# How many neighbour activations can a stored one survive?

A DRAM cell holds a one as charge on a small capacitor. Suppose that each activation of a neighbouring row adds electrons to this cell, the victim. The aim is to find the number of activations after which the sense amplifier no longer reads the one.

The derivation stops at several points marked **Predict**. Write down your answer there before reading on.

## 1. Premises and conventions

The symbol $q$ denotes the elementary charge and is positive, so an electron carries $-q$. All voltages are measured from ground.

1. **Cell.** The storage capacitor is linear, with capacitance $C_S$ between the storage node and a plate at fixed potential $V_P$.
2. **Initial state.** The victim has just been restored to a full one: its storage node is at $V_{DD}$.
3. **Disturbance.** Each activation of the neighbouring row adds $n_e$ electrons to the storage node. The number $n_e$ is a mean, so it need not be an integer, and it is the same for every activation. The derivation follows the mean charge.
4. **No other loss.** Ordinary leakage is set to zero between the restore and the next sensing of the victim.
5. **Bitline.** The bitline has a linear capacitance $C_B$ to conductors at fixed potentials. It and a reference bitline are precharged to $V_{DD}/2$ and then disconnected from the supply. The reference stays at $V_{DD}/2$.
6. **Charge sharing.** The access transistor then connects cell and bitline until their voltages are equal. No net charge enters or leaves the connected pair.
7. **Decision.** Let $s$ be the bitline voltage minus the reference voltage. The amplifier reads a one if $s>V_{os}$ and a zero if $s<V_{os}$. The offset $V_{os}\ge 0$ is counted in the direction that works against a one.

The count $N$ is the number of neighbour activations between the restore of the victim and its next sensing.

## 2. From activations to cell voltage

**Predict:** do the added electrons raise or lower the voltage of the storage node, and does the plate potential $V_P$ affect the change?

The charge on the storage-node side of the capacitor is

$$Q=C_S(V-V_P).$$

At the start $V=V_{DD}$, so $Q_0=C_S(V_{DD}-V_P)$. Each activation adds the charge $-qn_e$. After $N$ activations,

$$Q_N=C_S(V_{DD}-V_P)-qn_eN.$$

The node voltage $V_N$ follows from $Q_N=C_S(V_N-V_P)$. The term $C_SV_P$ appears on both sides and cancels:

$$V_N=V_{DD}-\frac{qn_eN}{C_S}. \tag{1}$$

The voltage falls, by the same step $qn_e/C_S$ at each activation, and the plate potential has no effect on that step.

## 3. From cell voltage to bitline signal

**Predict:** if the cell has fallen to $V_N$, will the bitline move by the whole difference $V_N-V_{DD}/2$, or by a fraction of it? Which capacitances set the fraction?

Let $V_f$ be the common voltage after charge sharing, and let $x$ be the charge that passes from the cell to the bitline. The cell loses $x$ and the bitline gains it:

$$C_S(V_N-V_f)=x,\qquad C_B\left(V_f-\frac{V_{DD}}{2}\right)=x.$$

Fixed potentials at the far sides of the capacitors do not appear, because each equation contains a change of voltage. Equating the two expressions for $x$ and collecting the terms in $V_f$ gives

$$(C_S+C_B)V_f=C_SV_N+C_B\frac{V_{DD}}{2},$$

and therefore

$$V_f=\frac{C_SV_N+C_BV_{DD}/2}{C_S+C_B}. \tag{2}$$

The signal is the distance of $V_f$ from the reference:

$$s_N=V_f-\frac{V_{DD}}{2}
=\frac{C_SV_N+C_BV_{DD}/2-(C_S+C_B)V_{DD}/2}{C_S+C_B}.$$

The two terms in $C_B$ cancel in the numerator, which leaves

$$s_N=\frac{C_S}{C_S+C_B}\left(V_N-\frac{V_{DD}}{2}\right). \tag{3}$$

The bitline thus moves by the fraction $C_S/(C_S+C_B)$ of the original voltage difference.

## 4. The signal as a function of the count

Insert equation (1) into equation (3):

$$s_N=\frac{C_S}{C_S+C_B}\left(\frac{V_{DD}}{2}-\frac{qn_eN}{C_S}\right).$$

Multiplying the bracket by $C_S$ gives

$$s_N=\frac{C_SV_{DD}/2-qn_eN}{C_S+C_B}. \tag{4}$$

The signal is a straight line in $N$. It starts at

$$s_0=\frac{C_S}{C_S+C_B}\,\frac{V_{DD}}{2}$$

and loses $qn_e/(C_S+C_B)$ at each activation.

**Predict:** must the signal reach zero before the one is misread?

For $V_{os}>0$ it need not. By premise 7, the decision changes when the falling signal crosses $V_{os}$, which lies above zero.

## 5. The threshold count

Treat $N$ as a continuous variable for the moment, and call its value at the crossing $N_{th}$. Setting $s_N=V_{os}$ in equation (4) gives

$$C_S\frac{V_{DD}}{2}-qn_eN_{th}=(C_S+C_B)V_{os}.$$

Solving for $N_{th}$,

$$\boxed{N_{th}=\frac{C_SV_{DD}/2-(C_S+C_B)V_{os}}{qn_e}} \tag{5}$$

The numerator is a charge. Name it the charge margin:

$$Q_m=C_S\frac{V_{DD}}{2}-(C_S+C_B)V_{os}.$$

Its first term is the charge that takes the storage node from $V_{DD}$ down to $V_{DD}/2$. Its second term is the part of that charge which must remain so that the signal still equals the offset. The threshold is the margin divided by the charge lost per activation.

A positive threshold requires $Q_m>0$. Dividing this inequality by $C_S+C_B$ turns it into $s_0>V_{os}$: the undisturbed one must itself be readable. If $s_0<V_{os}$, the cell is misread with no activation at all, and equation (5) returns a negative number.

Actual counts are integers. Since $s_N$ falls with $N$, every $N<N_{th}$ gives a correct one and every $N>N_{th}$ gives an error. When $N_{th}$ is positive and not an integer, the first failing count is

$$N_{fail}=\lfloor N_{th}\rfloor+1. \tag{6}$$

## 6. Check the result through the cell voltage

**Predict:** at the threshold, is the storage node at $V_{DD}/2$, above it, or below it?

Put $s_N=V_{os}$ in equation (3) and solve for the cell voltage:

$$V_{crit}=\frac{V_{DD}}{2}+\left(1+\frac{C_B}{C_S}\right)V_{os}. \tag{7}$$

For $V_{os}>0$ the critical voltage lies above $V_{DD}/2$. The offset appears multiplied by $1+C_B/C_S$, because charge sharing divides the cell's voltage difference by this factor.

The charge lost between $V_{DD}$ and $V_{crit}$ is

$$C_S(V_{DD}-V_{crit})=C_S\frac{V_{DD}}{2}-(C_S+C_B)V_{os}=Q_m.$$

This is again the numerator of equation (5).

## 7. What does a shorter bitline change?

**Predict:** a shorter bitline has a smaller $C_B$. The neighbour still adds $n_e$ electrons per activation. Does the threshold change? Would it change with a perfect amplifier, $V_{os}=0$?

Differentiate equation (5) with $C_S$, $V_{DD}$, $V_{os}$ and $n_e$ held fixed:

$$\frac{\partial N_{th}}{\partial C_B}=-\frac{V_{os}}{qn_e}. \tag{8}$$

For a positive offset, a smaller $C_B$ raises the threshold. For $V_{os}=0$ the derivative vanishes, and

$$N_{th}=\frac{C_SV_{DD}}{2qn_e}.$$

The bitline capacitance then scales the whole signal without moving its zero. With an offset, the same scaling moves the point at which the signal meets a fixed voltage.

To connect $C_B$ with the number $M$ of cells on the bitline, take the linear model

$$C_B=C_0+Mc_b. \tag{9}$$

Here $C_0$ is the part independent of $M$, and $c_b$ is the contribution of one cell position. Since $N_{th}$ is linear in $C_B$, shortening the bitline from $M_2$ to $M_1$ cells changes the threshold by

$$N_{th}(M_1)-N_{th}(M_2)=\frac{(M_2-M_1)c_bV_{os}}{qn_e}. \tag{10}$$

Neither $C_S$ nor $V_{DD}$ enters this difference. Both belong to terms that are the same for the two bitlines.

## 8. Test your understanding

### Two neighbours

Two neighbouring rows are activated alternately. They add $n_A$ and $n_B$ electrons per activation. How many complete pairs of activations bring the signal to the offset?

**Answer.** One pair removes the charge $q(n_A+n_B)$. The continuous threshold in pairs is therefore

$$P_{th}=\frac{Q_m}{q(n_A+n_B)}.$$

If $n_A=n_B=n_e$, then $P_{th}=N_{th}/2$. The total number of activations, $2P_{th}$, equals $N_{th}$.

### An incomplete restore

The restore leaves the cell at $V_1<V_{DD}$, while the precharge remains at $V_{DD}/2$. Which term of equation (5) changes?

**Answer.** Equation (1) now starts at $V_1$, so the initial voltage difference is $V_1-V_{DD}/2$. The threshold becomes

$$N_{th}=\frac{C_S(V_1-V_{DD}/2)-(C_S+C_B)V_{os}}{qn_e}.$$

It is lower than before by $C_S(V_{DD}-V_1)/(qn_e)$.

### Ordinary leakage restored

Replace premise 4 by a constant current $I_L>0$ that discharges the storage node, and let successive activations be separated by a time $t_a$. Count one interval $t_a$ per activation. What replaces $qn_e$?

**Answer.** The charge lost per activation becomes $qn_e+I_Lt_a$, so

$$N_{th}^{(L)}=\frac{Q_m}{qn_e+I_Lt_a}. \tag{11}$$

For positive $Q_m$ this is smaller than $N_{th}$. Their ratio is

$$\frac{N_{th}^{(L)}}{N_{th}}=\frac{1}{1+I_Lt_a/(qn_e)}.$$

Equation (5) is recovered in the limit $I_Lt_a/(qn_e)\to 0$. This ratio states what neglecting ordinary leakage means: the leakage charge per activation interval is small compared with the disturbance charge per activation.

### A disturbance that varies

Suppose that the number of electrons added varies from one activation to the next, but stays between positive bounds $n_{min}$ and $n_{max}$. What can still be said about the first failing count $K$, for $Q_m>0$?

**Answer.** At failure the total lost charge exceeds $Q_m$. Since that loss is at most $qn_{max}K$,

$$K>\frac{Q_m}{qn_{max}}.$$

One activation earlier there was no failure, so the loss did not exceed $Q_m$. That loss was at least $qn_{min}(K-1)$, which gives

$$K\le\frac{Q_m}{qn_{min}}+1.$$

The charge margin therefore still brackets the count when premise 3 is relaxed in this way.

## 9. Numerical illustration: a bitline of 256 cells

Consider a model array with 256 cells on each bitline. Its parameters are assumed values:

| Quantity | Assumed value |
|---|---:|
| Supply voltage $V_{DD}$ | 1.1 V |
| Storage capacitance $C_S$ | 10 fF |
| Fixed bitline capacitance $C_0$ | 6 fF |
| Bitline capacitance per cell $c_b$ | 0.1 fF |
| Sense offset $V_{os}$ | 40 mV |
| Electrons gained per activation $n_e$ | 2 |

**Bitline capacitance.** Equation (9) gives $C_B=$ 31.6 fF.

**Undisturbed signal.** Equation (4) with $N=0$ gives $s_0=$ 132 mV. This exceeds the offset, so the undisturbed one is readable.

**Charge margin.** The charge from $V_{DD}$ down to half the supply is 5.50 fC. The offset reserves 1.66 fC of it. The difference is $Q_m=$ 3.84 fC.

**Threshold.** Division by $qn_e$ gives $N_{th}=$ 11971.2. By equation (6), the first failing count is 11972 activations. The critical cell voltage from equation (7) is 0.716 V.

**Predict:** keep every parameter except the number of cells, and lengthen the bitline to 512 cells. Which way does the threshold move?

The longer bitline has $C_B=$ 57.2 fF, and equation (5) gives $N_{th}=$ 8775.6. In this model the short bitline raises the threshold by 3195.7 activations, in agreement with equation (10). The electrons gained per activation are the same in both cases; the gain comes from the smaller charge that the offset reserves.

The signal $s_N$ from equation (4) is plotted against the count $N$ for bitlines of 256 and 512 cells, with $V_{DD}=$ 1.1 V, $C_S=$ 10 fF and $n_e=$ 2 held fixed; the horizontal line marks the offset of 40 mV. The shorter bitline starts with the larger signal and meets the offset at a higher count, although both signals reach zero at the same count.

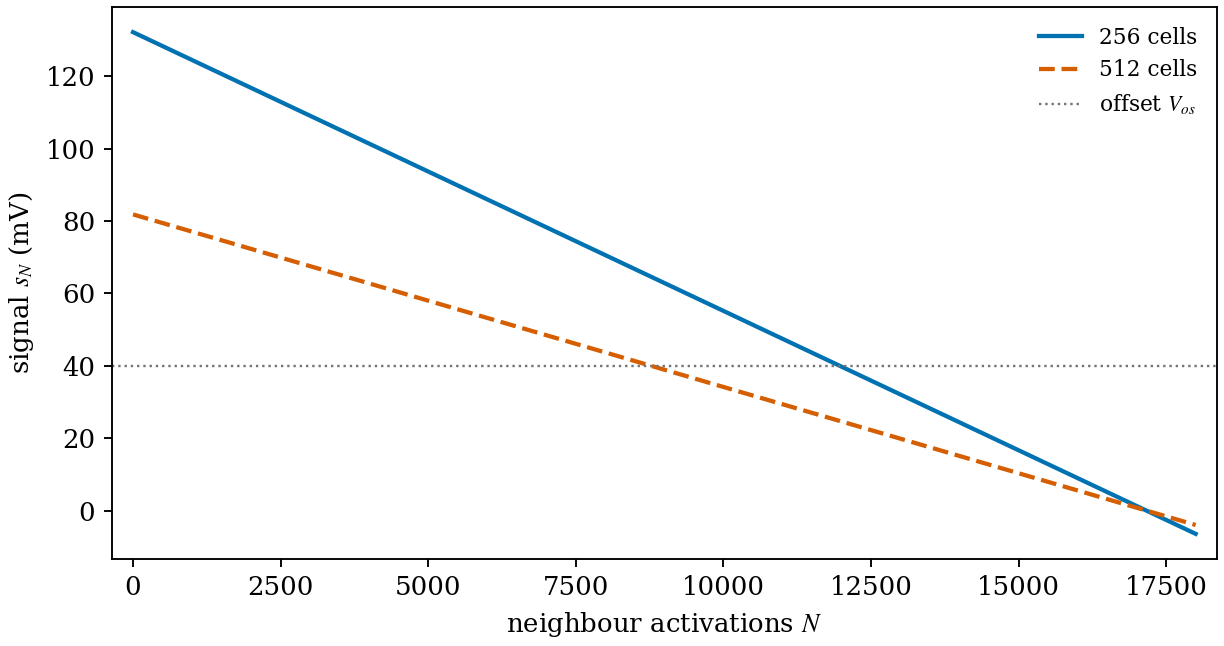

